\section*{How an inhibitor changes the corrosion rate and mixed potential of copper beside ruthenium}

A copper line and a ruthenium liner touch the same polishing slurry and are joined electrically. Benzotriazole in the slurry blocks part of the reactions on both metals. The aim is to find two quantities: the factor by which the copper corrosion current changes, and the shift of the potential shared by the two metals. At each stop, write down your prediction before reading on.

\subsection*{1. Premises and conventions}

The potential \(E\) is that of the metal against a reference electrode in the slurry; a more positive \(E\) speeds up oxidation. Anodic and cathodic currents are both written as positive magnitudes. Let \(E_r\) be a fixed, freely chosen potential, and let \(u=E-E_r\). The model rests on five premises.

\begin{enumerate}
\item Both metals have the same \(E\): voltage drops in the metals and in the slurry are left out.
\item Copper dissolves, and ruthenium does not. With copper area \(A_{\mathrm{Cu}}\) and anodic current density \(j_a\) at \(E_r\), the anodic current is
\begin{equation}
I_a(u)=K_a e^{u/\beta_a},\qquad K_a=A_{\mathrm{Cu}}j_a .
\label{anodic}
\end{equation}
\item A dissolved oxidant is reduced on both metals with the same slope \(\beta_c\). Its supply does not limit the current, and the reverse reactions are left out:
\begin{equation}
I_{\mathrm{Cu}}(u)=K_{\mathrm{Cu}}e^{-u/\beta_c},\qquad
I_{\mathrm{Ru}}(u)=K_{\mathrm{Ru}}e^{-u/\beta_c}.
\label{cathodic}
\end{equation}
Here \(K_{\mathrm{Cu}}=A_{\mathrm{Cu}}j_{\mathrm{Cu}}\) and \(K_{\mathrm{Ru}}=A_{\mathrm{Ru}}j_{\mathrm{Ru}}\), with current densities again taken at \(E_r\).
\item The state is steady and no external lead carries current.
\item Benzotriazole removes a fraction \(\theta_a\) of the anodic activity on copper, a fraction \(\theta_{\mathrm{Cu}}\) of the cathodic activity on copper, and a fraction \(\theta_{\mathrm{Ru}}\) of the cathodic activity on ruthenium. Each fraction is at least 0 and less than 1, and does not depend on \(E\). Open sites keep their rate laws.
\end{enumerate}

``Activity'' means the prefactor \(K\) of a partial current. Blocking a fraction \(\theta\) therefore replaces \(K\) by \((1-\theta)K\) and leaves the exponential untouched.

The slopes \(\beta_a\) and \(\beta_c\) are positive voltages per factor \(e\) in current. The slopes per decade are \(b_a=\beta_a\ln 10\) and \(b_c=\beta_c\ln 10\). The corrosion current density \(i_{\mathrm{corr}}\) is the anodic current at the mixed potential divided by the whole copper area, blocked parts included.

\subsection*{2. Turn two cathodes into one}

\textbf{Predict.} Oxidant is reduced on two metals that are blocked to different degrees. Can one number \(\theta_c\) describe the loss of cathodic activity? If so, is it the plain average of \(\theta_{\mathrm{Cu}}\) and \(\theta_{\mathrm{Ru}}\)?

Add the two currents in \eqref{cathodic}. They share an exponential, so
\begin{equation}
I_c(u)=K_c e^{-u/\beta_c},\qquad K_c=K_{\mathrm{Cu}}+K_{\mathrm{Ru}} .
\end{equation}
The ruthenium share of this current is
\begin{equation}
s=\frac{I_{\mathrm{Ru}}}{I_{\mathrm{Cu}}+I_{\mathrm{Ru}}}
=\frac{K_{\mathrm{Ru}}}{K_{\mathrm{Cu}}+K_{\mathrm{Ru}}}.
\label{share}
\end{equation}
The exponentials have cancelled, so \(s\) does not depend on potential. With inhibitor, the total prefactor becomes
\begin{equation}
(1-\theta_{\mathrm{Cu}})K_{\mathrm{Cu}}+(1-\theta_{\mathrm{Ru}})K_{\mathrm{Ru}}
=K_c\left[1-(1-s)\theta_{\mathrm{Cu}}-s\,\theta_{\mathrm{Ru}}\right].
\end{equation}
This has the form \((1-\theta_c)K_c\) with
\begin{equation}
\theta_c=(1-s)\theta_{\mathrm{Cu}}+s\,\theta_{\mathrm{Ru}} .
\label{thetac}
\end{equation}
One number does suffice. It is an average weighted by current share, and it equals the plain average for all pairs of blocking fractions when \(s=1/2\). A small ruthenium area can carry a large weight if its \(j_{\mathrm{Ru}}\) is large, because \(s\) contains the product of area and current density.

\subsection*{3. Find the state without inhibitor}

\textbf{Predict.} Which condition fixes the potential when no instrument imposes it?

In a steady state, charge does not build up on the joined metals. With no external lead, the electrons released by copper dissolution must all be taken up by the oxidant. Hence \(I_a=I_c\), or
\begin{equation}
K_a e^{u_0/\beta_a}=K_c e^{-u_0/\beta_c}.
\label{balance0}
\end{equation}
The left side rises with \(u_0\) from zero without bound, while the right side falls towards zero. The two sides therefore meet at one potential and no other. Taking logarithms gives
\begin{equation}
u_0\left(\frac1{\beta_a}+\frac1{\beta_c}\right)=\ln\frac{K_c}{K_a},
\qquad
u_0=\frac{\beta_a\beta_c}{\beta_a+\beta_c}\ln\frac{K_c}{K_a}.
\label{u0}
\end{equation}

Define the weight
\begin{equation}
w=\frac{\beta_a}{\beta_a+\beta_c},\qquad 1-w=\frac{\beta_c}{\beta_a+\beta_c}.
\label{weight}
\end{equation}
Dividing \eqref{u0} by \(\beta_a\) gives \(u_0/\beta_a=(1-w)\ln(K_c/K_a)\). The corrosion current is then
\begin{equation}
I_0=K_a e^{u_0/\beta_a}
=K_a\left(\frac{K_c}{K_a}\right)^{1-w}
=K_a^{\,w}K_c^{\,1-w}.
\label{I0}
\end{equation}

\subsection*{4. Add the inhibitor}

\textbf{Predict.} Suppose that more anodic than cathodic activity is blocked. At the old potential, which current is now the larger? Which way must the potential move to restore the balance?

Let \(x=E_{\mathrm{corr}}'-E_{\mathrm{corr}}\), where the prime marks the inhibited state. At the old mixed potential both unblocked currents equal \(I_0\). At the new one they are multiplied by \(e^{x/\beta_a}\) and \(e^{-x/\beta_c}\). Including the blocking, the new balance is
\begin{equation}
(1-\theta_a)I_0e^{x/\beta_a}=(1-\theta_c)I_0e^{-x/\beta_c}.
\label{balance1}
\end{equation}
At \(x=0\) the left side is the smaller one when \(\theta_a>\theta_c\). The potential must then rise, which speeds up dissolution and slows down reduction.

To find how far it moves, cancel \(I_0\) and collect the exponentials:
\begin{equation}
e^{x\left(1/\beta_a+1/\beta_c\right)}=\frac{1-\theta_c}{1-\theta_a}.
\end{equation}
Both open fractions are positive, so the logarithm exists, and
\begin{equation}
\boxed{\;
E_{\mathrm{corr}}'-E_{\mathrm{corr}}
=\frac{\beta_a\beta_c}{\beta_a+\beta_c}
\ln\frac{1-\theta_c}{1-\theta_a}\;}
\label{shift}
\end{equation}

\textbf{Predict.} The anodic current has lost the fraction \(\theta_a\) of its sites. Does the corrosion rate therefore fall to \(1-\theta_a\) times its old value?

It does so if the potential stays put. In general, the left side of \eqref{balance1} gives the new corrosion current,
\begin{equation}
\frac{I'}{I_0}=(1-\theta_a)e^{x/\beta_a}.
\label{ratio1}
\end{equation}
From \eqref{shift} and \eqref{weight},
\begin{equation}
e^{x/\beta_a}=\left(\frac{1-\theta_c}{1-\theta_a}\right)^{1-w}.
\label{open}
\end{equation}
Insert this in \eqref{ratio1}. The power of \(1-\theta_a\) is \(1-(1-w)=w\). The copper area is unchanged, so the current densities have the same ratio as the currents:
\begin{equation}
\boxed{\;
\frac{i_{\mathrm{corr}}'}{i_{\mathrm{corr}}}
=(1-\theta_a)^{\beta_a/(\beta_a+\beta_c)}
(1-\theta_c)^{\beta_c/(\beta_a+\beta_c)}\;}
\label{ratio}
\end{equation}

The cathodic side provides a check. Equation \eqref{shift} gives \(x/\beta_c=w\ln[(1-\theta_c)/(1-\theta_a)]\), so
\begin{equation}
(1-\theta_c)e^{-x/\beta_c}
=(1-\theta_c)\left(\frac{1-\theta_a}{1-\theta_c}\right)^{w}
=(1-\theta_a)^w(1-\theta_c)^{1-w},
\end{equation}
which is the same factor.

If slopes per decade are used, the exponents in \eqref{ratio} keep their form, because \(\ln 10\) cancels. The shift becomes
\begin{equation}
E_{\mathrm{corr}}'-E_{\mathrm{corr}}
=\frac{b_ab_c}{b_a+b_c}\log_{10}\frac{1-\theta_c}{1-\theta_a}.
\label{decade}
\end{equation}
Slopes per decade belong with \(\log_{10}\), and slopes per factor \(e\) belong with \(\ln\).

\subsection*{5. Read the result}

\textbf{Predict.} An inhibitor leaves the mixed potential unchanged. Has it failed?

Equation \eqref{shift} gives zero shift when \(\theta_a=\theta_c=\theta\). Equation \eqref{ratio} then gives a rate factor of \(1-\theta\). The inhibitor can thus slow corrosion without moving the potential. The shift reports the imbalance between the two blockings, while the rate reports their combined strength.

The logarithm of \eqref{ratio} shows how they combine:
\begin{equation}
\ln\frac{i_{\mathrm{corr}}'}{i_{\mathrm{corr}}}
=w\ln(1-\theta_a)+(1-w)\ln(1-\theta_c).
\label{mean}
\end{equation}
The weights are positive and add to 1. The rate factor is a weighted geometric mean of the two open fractions and lies between them, or equals both if they are equal.

\textbf{Predict.} Which reaction has the greater weight: the one with the larger slope \(\beta\), or the one with the smaller?

By \eqref{weight}, it is the one with the larger slope. Its current responds less to a given change of potential, so a loss of its sites is less easily made up by a potential shift.

Three consequences concern the copper--ruthenium pair.

\textbf{Open copper sites.} The rate at each anodic site that remains open changes by the factor \(e^{x/\beta_a}\) in \eqref{open}. If \(\theta_a>\theta_c\), this factor exceeds 1. The average copper loss falls or stays the same, since neither open fraction in \eqref{ratio} exceeds 1, yet each open site dissolves faster than before.

\textbf{Current between the metals.} On ruthenium there is no anodic current. Its whole cathodic current \(sI_0\) is therefore supplied by copper. After inhibition, the ruthenium share is the open ruthenium activity divided by the total open cathodic activity:
\begin{equation}
s'=\frac{(1-\theta_{\mathrm{Ru}})K_{\mathrm{Ru}}}{(1-\theta_c)K_c}
=s\,\frac{1-\theta_{\mathrm{Ru}}}{1-\theta_c}.
\label{newshare}
\end{equation}
The current between the metals becomes \(s'I'\). If ruthenium is blocked less than copper, then \(\theta_{\mathrm{Ru}}<\theta_c\) for \(0<s<1\), and the ruthenium share rises.

\textbf{A film that spares ruthenium.} Let \(\theta_{\mathrm{Ru}}=0\) and let \(\theta_{\mathrm{Cu}}\) approach 1. Equation \eqref{thetac} gives \(1-\theta_c\to s\), so
\begin{equation}
\frac{i_{\mathrm{corr}}'}{i_{\mathrm{corr}}}\to(1-\theta_a)^w s^{\,1-w}.
\end{equation}
Even the complete loss of cathodic activity on copper leaves a cathodic factor \(s^{1-w}\), because the oxidant still reacts on ruthenium.

\subsection*{6. Numerical illustration: benzotriazole on the joined metals}

Take a layout with \(A_{\mathrm{Ru}}/A_{\mathrm{Cu}}=0.25\). The kinetic values and blocking fractions below are assumed parameters of a model, so the results belong to that model.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter & Value\\
\hline
\(j_a\) at \(E_r\) & 0.1 A/m\(^2\)\\
\(j_{\mathrm{Cu}}\) at \(E_r\) & 0.2 A/m\(^2\)\\
\(j_{\mathrm{Ru}}\) at \(E_r\) & 1.6 A/m\(^2\)\\
\(b_a\) & 60 mV per decade\\
\(b_c\) & 120 mV per decade\\
\(\theta_a\) & 0.95\\
\(\theta_{\mathrm{Cu}}\) & 0.8\\
\(\theta_{\mathrm{Ru}}\) & 0.2\\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} The film removes the fraction 0.95 of the anodic activity. Will the corrosion rate fall by more or by less than this fraction?

First find the cathodic blocking. Per unit copper area, the total cathodic prefactor is
\begin{equation}
j_c=j_{\mathrm{Cu}}+\frac{A_{\mathrm{Ru}}}{A_{\mathrm{Cu}}}j_{\mathrm{Ru}}
=0.600\ \mathrm{A/m^2}.
\end{equation}
Equations \eqref{share} and \eqref{thetac} give \(s=0.667\) and \(\theta_c=0.400\). The anodic weight is \(w=b_a/(b_a+b_c)=0.333\).

Without inhibitor, \eqref{u0} puts the mixed potential 31.1 mV above \(E_r\). Equation \eqref{I0}, divided by the copper area, gives
\begin{equation}
i_{\mathrm{corr}}=j_a\left(\frac{j_c}{j_a}\right)^{1-w}
=0.330\ \mathrm{A/m^2}.
\end{equation}

With inhibitor, \eqref{ratio} and \eqref{decade} give
\begin{equation}
\frac{i_{\mathrm{corr}}'}{i_{\mathrm{corr}}}=0.262,\qquad
E_{\mathrm{corr}}'-E_{\mathrm{corr}}=+43.2\ \mathrm{mV},
\end{equation}
and hence \(i_{\mathrm{corr}}'=0.0865\ \mathrm{A/m^2}\).

The rate falls by the fraction 0.738, which is less than \(\theta_a\). The positive shift explains the difference: each open anodic site now dissolves 5.24 times as fast as before. By \eqref{newshare}, the ruthenium share of the cathodic current rises from 0.667 to 0.889. The current from copper to ruthenium, per unit copper area, nevertheless falls from 0.220 to 0.0769 A/m\(^2\), because the total corrosion current falls by a larger factor than the share rises.

The anodic line drops much further than the cathodic one when the inhibitor is added, so their crossing moves down and to the right, from 31.1 mV to 74.3 mV above \(E_r\). The lines show the total anodic and cathodic currents per unit copper area against \(u\), with the slopes fixed at \(b_a=60\) mV and \(b_c=120\) mV per decade and the blocking at \(\theta_a=0.95\) and \(\theta_c=0.400\). The height of each crossing is the corrosion current density.

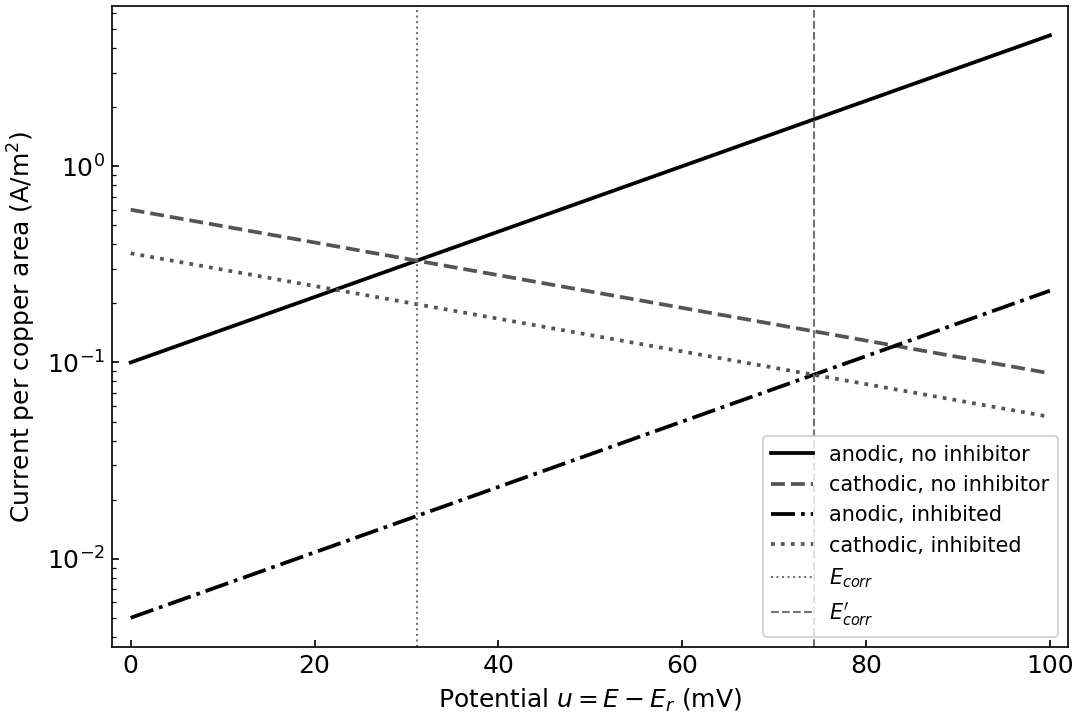

